## Electron temperature of a normal-state aluminium island

**Problem.** A magnetic field keeps a cubic aluminium island, of edge $L=$ 0.1 mm, in the normal state. Its phonons are held at $T_{ph}=$ 0.1 K, and its electrons absorb a parasitic power $P=$ 10⁻¹⁴ W. Electron-phonon coupling is their single cooling path. Find the steady electron temperature $T_e$.

Compiled values (Blaschke, room temperature) are $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa; the model uses them at the island's temperature. The compiled Debye temperature (Wikipedia) is $\Theta_D=$ 428 K. Assumed model parameters are:

- density $\rho=$ 2700 kg/m³
- deformation potential $D=$ 8 eV
- Fermi energy $E_F=$ 12 eV
- electron mean free path $\ell=$ 0.02 mm
- electron mass $m$ equal to the free-electron mass

**Solution.** Take plane-wave electrons in a parabolic band, with a Fermi distribution $f$ at $T_e$, and neglect the field's effect on their motion. The coupling $D\,\nabla\cdot\mathbf u$ acts on longitudinal phonons with $\omega=sq$:

$$|M_q|^2=\frac{D^2\hbar q}{2\rho Vs},\qquad V=L^3 .$$

*Phonon emission.* Let $n_e$ and $n_{ph}$ be the Bose functions of $\hbar\omega$ at $T_e$ and $T_{ph}$. For an electron pair at energies $E$ and $E+\hbar\omega$, emission minus absorption carries the factor

$$[f(E)-f(E+\hbar\omega)]\,(n_e-n_{ph}).$$

Energy conservation fixes the angle between $\mathbf k$ and $\mathbf q$ through $\cos\theta=ms/(\hbar k)-q/(2k)$, which is allowed for $s\ll v_F$ and $q\ll k_F$. The angular integral of the delta function is then $m/(\hbar^2kq)$. Since $\int[f(E)-f(E+\hbar\omega)]\,dE=\hbar\omega$ for degenerate electrons, the sum over $\mathbf k$ and both spins gives $Vm^2s/(2\pi^2\hbar^3)$. The golden rule yields

$$\dot N_q=\frac{2\pi}{\hbar}|M_q|^2\frac{Vm^2s}{2\pi^2\hbar^3}(n_e-n_{ph})
=\frac{D^2m^2q}{2\pi\rho\hbar^3}(n_e-n_{ph}).$$

*Power.* Summing $\hbar sq\,\dot N_q$ over phonon modes gives

$$P=\frac{V}{2\pi^2}\int_0^\infty \hbar s\,\frac{D^2m^2}{2\pi\rho\hbar^3}\,q^4(n_e-n_{ph})\,dq .$$

The infinite limit uses $T_e,T_{ph}\ll\Theta_D$. With $\int_0^\infty x^4/(e^x-1)\,dx=24\,\zeta(5)$,

$$P=\Sigma V(T_e^5-T_{ph}^5),\qquad
\Sigma=\frac{6\zeta(5)D^2m^2k_B^5}{\pi^3\hbar^7\rho s^4}.$$

Hence

$$T_e=\left(T_{ph}^5+\frac{P}{\Sigma V}\right)^{1/5}.$$

*Numbers.* Averaging the longitudinal modulus over directions gives

$$C_L=\frac{3C_{11}+2C_{12}+4C_{44}}{5}=\text{111 GPa},$$

so $s=\sqrt{C_L/\rho}=$ 6410 m/s. Then

- $\Sigma=$ 2.08 × 10⁸ W m⁻³ K⁻⁵
- $V=$ 1.00 × 10⁻¹² m³
- $P/(\Sigma V)=$ 4.81 × 10⁻¹¹ K⁵
- $T_{ph}^5=$ 1.00 × 10⁻⁵ K⁵

The fifth root of the sum of the last two is

$$\boxed{T_e=\text{0.100 K}}$$

*Premises.* With $q_T=k_BT_{ph}/(\hbar s)$, the clean-metal parameter is $q_T\ell=$ 40.9, and $q_TL=$ 204 supports the three-dimensional mode sum. At the electron temperature, $k_BT_e/(\hbar sk_F)=$ 1.15 × 10⁻⁴, while $s/v_F=$ 0.00312 and $T_e/\Theta_D=$ 2.34 × 10⁻⁴. The result is the temperature of this model island, since $\Sigma$ rests on the assumed parameters.

Parasitic power $P$ is varied in the plot of $T_e$, with the phonons held at $T_{ph}=$ 0.1 K and $\Sigma$ and $V$ fixed at the values above. At the given power the electrons sit on the phonon temperature, far below the crossover $P=\Sigma VT_{ph}^5=$ 2.08 × 10⁻⁹ W. Well above the crossover, $T_e$ joins the line $(P/\Sigma V)^{1/5}$, on which the phonon temperature no longer matters.

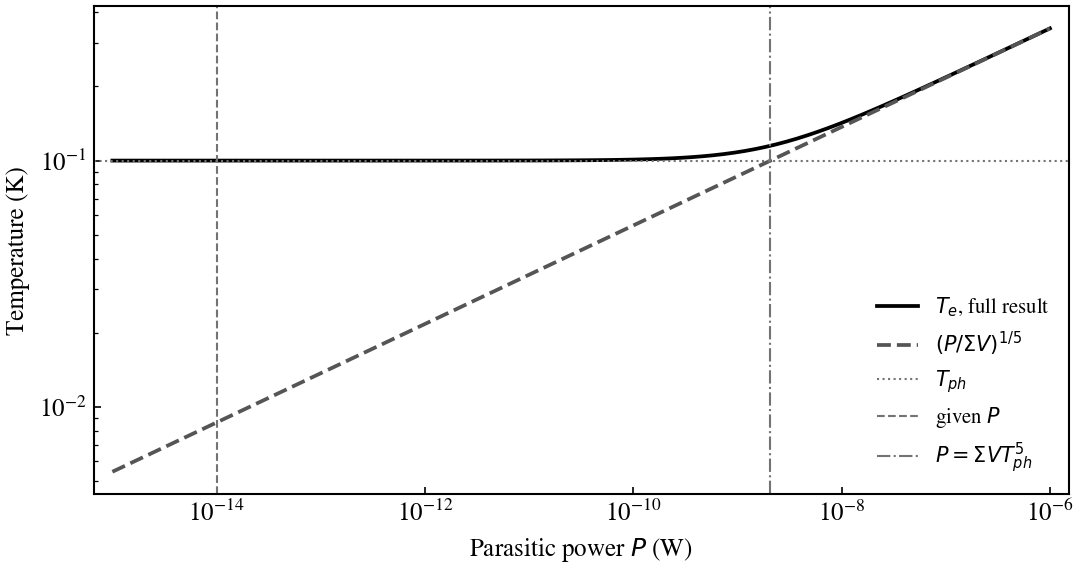

